LONGEST CARRY CHAIN OF A RANDOM ADDITION: MARGIN COMMENTS

Claim under comment. Let two n-bit operands be independent and uniformly distributed, with n ≥ 2 and carry-in 0. Let L be the length of the longest carry chain in their sum, and E[L] its mean. Then E[L] < log₂ n, while some operand pairs give L = n. This is the Burks–Goldstine–von Neumann bound.

Notation. Bits are numbered i = 0, …, n−1 from the least significant one. The operand bits are a(i) and b(i). The carry into position i is c(i), with c(0) = 0, and the carry out of position i is c(i+1). P[·] denotes probability.

1. “A carry chain has length v.”

What is counted has to be fixed first, since a shift of the count by one shifts the bound by one.

Position i generates if both operand bits are 1; write g(i) = 1. It propagates if exactly one of them is 1; write p(i) = 1. It kills if both are 0. These three cases exclude each other and cover all bit pairs. The carry rule is

c(i+1) = g(i) OR [p(i) AND c(i)].

A carry chain starts at a generating position and runs through the uninterrupted propagating positions directly above it. Its length is the number of positions in it, the generating one included. A generating position with no propagating neighbour above it is therefore a chain of length 1. If no position generates, L = 0.

A second generating position ends the chain below it and starts its own. Its carry-out is 1 whatever arrives from below, so it does not wait for the earlier chain.

2. “The length is the time the adder needs.”

This takes a timing model. Reset all carries c(1), …, c(n) to 0. Then update them together in steps t = 1, 2, …, each carry using the value its lower neighbour had after the previous step:

c(i+1; t) = g(i) OR [p(i) AND c(i; t−1)], with c(0; t) = 0.

At step 1 every c(i+1) with g(i) = 1 rises. At step 2 the carries rise that lie one propagating position above those, and so on. By induction on t, c(i+1) rises at step t exactly when position i is the t-th position of a chain. That chain is unique, because going down from i through propagating positions one meets a single first position that does not propagate.

The longest chain supplies one rising carry at each of the steps 1, …, L. After step L none rises. The first step without a change is thus step L+1. From then on the carries satisfy the carry rule of comment 1 and stay fixed. An adder that stops at its first changeless step has the right carries and has used L+1 steps.

3. “Each position propagates with probability 1/2.”

Of the four equally likely bit pairs at a position, one generates, one kills and two propagate. Hence

P[g(i) = 1] = 1/4, P[p(i) = 1] = 1/2.

Uniform n-bit operands have independent bits, and the operands are independent of each other. The pairs (a(i), b(i)) are therefore independent from position to position, and probabilities of statements about different positions multiply.

Uniformity of each operand by itself does not suffice. Take a uniform and b = 2^n − a, reduced modulo 2^n. Then b is uniform too, since the map is one-to-one. Let t be the index of the lowest 1 in a, for a ≠ 0. Below t both operands have 0, at t both have 1, and above t their bits are complementary. The chain starts at t and runs to the top, so L = n − t. For a = 0, L = 0. Now L ≥ v means t ≤ n − v, which has probability 1 − 2^(−(n−v+1)). Summing over v = 1, …, n, as comment 6 justifies, gives

E[L] = n − 1 + 2^(−n).

With these dependent operands the mean is within one position of the worst case. Independence carries the logarithm.

4. “A chain of length at least v occurs somewhere.”

For 1 ≤ v ≤ n and 0 ≤ i ≤ n − v, let A(i,v) be the event that position i generates and the next v − 1 positions propagate. Nothing is required of position i + v. The chain may end there or go on, so A(i,v) says “a chain starts at i and has length at least v”. By comment 3,

P[A(i,v)] = (1/4) · (1/2)^(v−1) = 2^(−(v+1)).

A chain of length at least v has a starting position, and this position must satisfy i ≤ n − v for the chain to fit. Therefore

{L ≥ v} = A(0,v) ∪ A(1,v) ∪ … ∪ A(n−v,v).

The union has n − v + 1 members.

Had position i + v been required to stop the chain, the events would describe length exactly v. Their union would then miss longer chains, and it would not equal {L ≥ v}.

5. “Add the probabilities.”

The events A(i,v) for different i are neither independent nor, in general, mutually exclusive. Neither property is needed. The probability of a union is at most the sum of the probabilities, whatever the dependence:

P[L ≥ v] ≤ (n − v + 1) / 2^(v+1) ≤ n / 2^(v+1).

The second inequality uses v ≥ 1. For small v the right side can exceed 1. It is still a true upper bound there, but the bound P[L ≥ v] ≤ 1 is then the better one. Comment 7 uses both.

6. “The mean is the sum of the tails.”

L takes integer values from 0 to n. For each outcome, count the integers v from 1 to n with v ≤ L. There are L of them. So L is the sum over v = 1, …, n of an indicator that is 1 if L ≥ v and 0 otherwise. The mean of an indicator is the probability of its event, and the mean of a finite sum is the sum of the means:

E[L] = Σ P[L ≥ v], v = 1, …, n.

No independence enters here either. This form lets the bound of comment 5 be inserted term by term, without the probability of any exact length.

7. “Split the sum.”

Let K be the integer with 2^K ≤ n < 2^(K+1). For n ≥ 2 it satisfies 1 ≤ K < n. Use the bound 1 for the K − 1 terms v = 1, …, K−1, and the bound n/2^(v+1) for v = K, …, n:

E[L] ≤ (K − 1) + Σ n/2^(v+1), v = K, …, n.

Extending the last sum to infinity adds positive terms, so it makes the right side strictly larger. The geometric series gives

Σ 1/2^(v+1) = 1/2^K, v = K, K+1, …

and hence

E[L] < K − 1 + n/2^K.

The place of the cut is not arbitrary. At v = K the bound n/2^(K+1) is below 1, and at v = K − 1 the bound n/2^K is at least 1. Each term thus receives the smaller of its two bounds. Moving the cut either way cannot lower the total.

8. “This is at most log₂ n.”

If n is a power of two, n = 2^K and the right side is K − 1 + 1 = K = log₂ n. For other n one more inequality is needed. Write n = 2^K (1 + x) with 0 ≤ x < 1. Then

K − 1 + n/2^K = K + x,
log₂ n = K + log₂(1 + x).

It remains to show that f(x) = log₂(1 + x) − x is not negative on 0 ≤ x ≤ 1. Its second derivative is

f″(x) = −1 / [(1 + x)² ln 2] < 0,

so f is concave and lies on or above the chord between its end points. Since f(0) = 0 and f(1) = 1 − 1 = 0, this chord is the zero line. Thus x ≤ log₂(1 + x), and

E[L] < K − 1 + n/2^K ≤ log₂ n.

This proves the claim for every n ≥ 2.

The last inequality gives away little. From f′(x) = 0 follows 1 + x = 1/ln 2, and there f has its largest value

1 − 1/ln 2 − log₂(ln 2) = 0.0861.

The logarithm therefore exceeds the piecewise linear bound K + x by at most this fraction of one position.

9. “For all n.”

The case n = 1 has to be left out. There L = 1 if the single position generates and L = 0 otherwise, so E[L] = 1/4, whereas log₂ 1 = 0. The proof shows where it breaks: K = 0 would make the number K − 1 of terms bounded by 1 negative.

The worst case is reached for every n. Take a = 2^n − 1, whose bits are all 1, and b = 1. Position 0 generates and all others propagate, so L = n. No chain is longer, since there are n positions. The mean and the worst case do not conflict. The event L = n is A(0,n), with probability 2^(−(n+1)), and it contributes n/2^(n+1) to the mean.

10. “The exact distribution is more complicated.”

It can be written as a finite sum, because overlapping events here are impossible events. Suppose A(i,v) and A(m,v) both occur with i < m < i + v. The first requires position m to propagate, the second requires it to generate. These exclude each other. Two events of the family can occur together if and only if their blocks of v positions are disjoint, and then they are independent.

Inclusion–exclusion over the union in comment 4 needs, for each j, the number of ways to place j disjoint blocks of length v in n positions. Treat each block as one object. There are n − vj free positions and j blocks, hence n − (v−1)j objects in a row, and one chooses which j of them are blocks. With C(m,j) for the binomial coefficient,

P[L ≥ v] = Σ (−1)^(j+1) · C(n − (v−1)j, j) / 2^((v+1)j), j = 1, …, ⌊n/v⌋.

The term j = 1 is (n − v + 1)/2^(v+1), the union bound of comment 5. For v = 1 the binomial theorem turns the sum into 1 − (3/4)^n, which is the probability that at least one position generates.

Summing over v gives the exact mean. For n = 3 it is 0.8906, and direct enumeration of the 2^6 operand pairs gives the same value.

11. “Subtraction works the same way.”

Subtraction forms a plus the complement of b plus 1. Complementing the bits of a uniform operand leaves it uniform and independent of a, so comment 3 stands. The added 1 enters as c(0) = 1 and creates one more possible chain, which runs up from the bottom through propagating positions. Let its length be the number of those positions. In the timing model of comment 2, with c(0; t) = 1, it then takes one step per position like the others.

It has length at least v if positions 0, …, v−1 all propagate, with probability 2^(−v). The union bound becomes

P[L ≥ v] ≤ (n − v + 1)/2^(v+1) + 1/2^v = (n − v + 3)/2^(v+1).

For v ≥ 3 this is at most n/2^(v+1), as before. The split in comment 7 uses that bound from v = K upward. If n ≥ 8, then K ≥ 3 and the argument goes through unchanged. So E[L] < log₂ n holds with carry-in 1 as well, for n ≥ 8.

12. “Both operands must be random.”

A weaker premise gives a bound that is larger by one. Let b be any fixed operand and a uniform. Then a(i) differs from b(i) with probability 1/2, so P[p(i) = 1] = 1/2 still holds. Position i generates with probability b(i)/2, which is at most 1/2. Positions remain independent, because the bits of a are. Therefore

P[A(i,v)] ≤ (1/2) · (1/2)^(v−1) = 2^(−v), and P[L ≥ v] ≤ n/2^v.

Now use the bound 1 for v = 1, …, K and n/2^v from v = K + 1 on:

E[L] ≤ K + n/2^K = K + 1 + x ≤ 1 + log₂ n.

The bound holds for each b, so it also holds after averaging over any distribution of b that is independent of a. A repeatedly added constant is covered in this way, provided that the other operand is uniform at each addition.

13. “Wait until every carry is known.”

This is a different stopping rule from that of comment 2, and it has a different count. Suppose each carry has two wires, one signalling “carry is 1” and one signalling “carry is 0”, and the adder waits until each position has raised one of them. Then zeros travel as well as ones.

Let T(i+1) be the step at which c(i+1) becomes known, with T(0) = 0. If position i generates or kills, T(i+1) = 1. If it propagates, T(i+1) = T(i) + 1. Let M be the largest of these times. Going down from a carry with time at least v, the times fall by one per position, so M ≥ v means that some carry has time exactly v. This occurs in two ways. Either a position that does not propagate is followed by v − 1 propagating ones, with probability 2^(−v) for each of n − v + 1 starting positions. Or the v lowest positions all propagate, with probability 2^(−v). Thus

P[M ≥ v] ≤ (n − v + 2)/2^v ≤ n/2^v for v ≥ 2.

For n ≥ 2 the split of comment 12 starts using this bound at v = K + 1 ≥ 2, and it gives E[M] ≤ 1 + log₂ n. The rule of comment 2 takes L + 1 steps, so the mean number of its steps has the same bound.

14. “So the average addition is fast.” A 128-bit adder with variable latency

Take the single-wire adder of comment 2 with n = 128, carry-in 0 and independent uniform operands. It stops at its first changeless step. One step, including the test for a change, is assumed to take 50 ps. The times below are those of this model.

Here n = 2^7, so K = 7 and x = 0. The bound on the mean chain length is log₂ n = 7.0 positions. The finite sum of comment 10, added over all v, gives the exact mean E[L] = 6.322, which lies below the bound as it must.

The exact tail probabilities fall furthest below the bound at v = 6, where the bound begins to drop from 1, and nearly meet it for short and for long chains. Plotted against v are P[L ≥ v] from comment 10 and the smaller of the two bounds used in comment 7, for n = 128, carry-in 0 and independent uniform operands. Summed over all v, the differences between the two make up the distance between the exact mean and the bound on it, apart from the terms added in comment 7 by extending the sum to infinity.

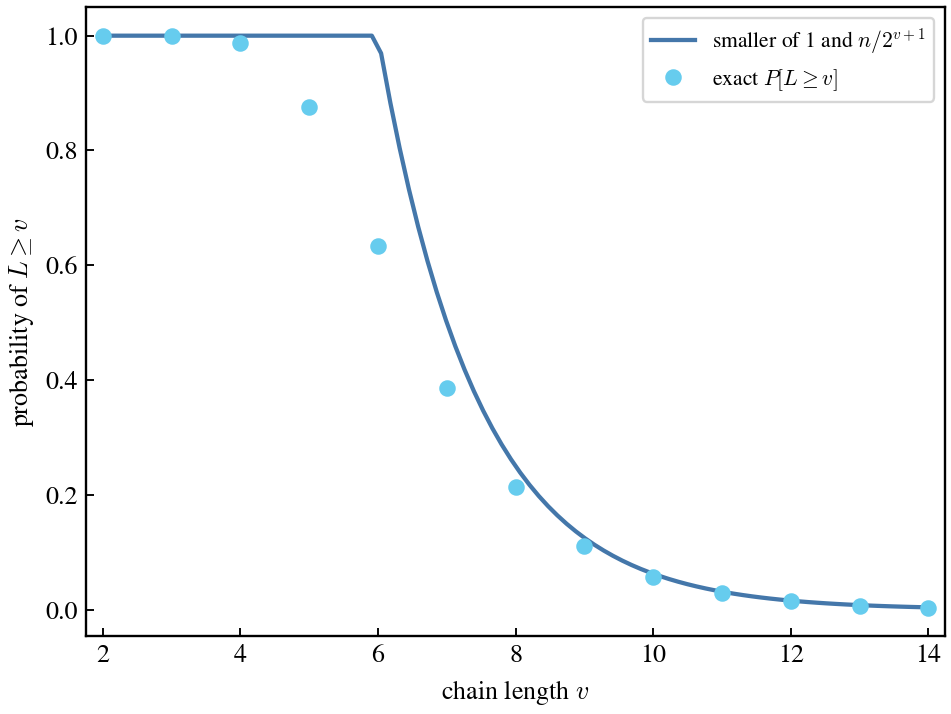

An addition takes L + 1 steps, so its mean latency is below

(1 + log₂ n) · 50 ps = 400 ps,

and the exact mean is 366 ps. The operand pair of comment 9 needs n + 1 steps, which is 6.45 ns. This worst case is 16.1 times the bound on the mean.

The union bound also limits how often an addition is slow. More than 16 steps are needed if L ≥ 16, and

P[L ≥ 16] ≤ (n − 15)/2^17 = 8.6 × 10⁻⁴.

At most this fraction of the additions runs beyond 16 steps, or 800 ps.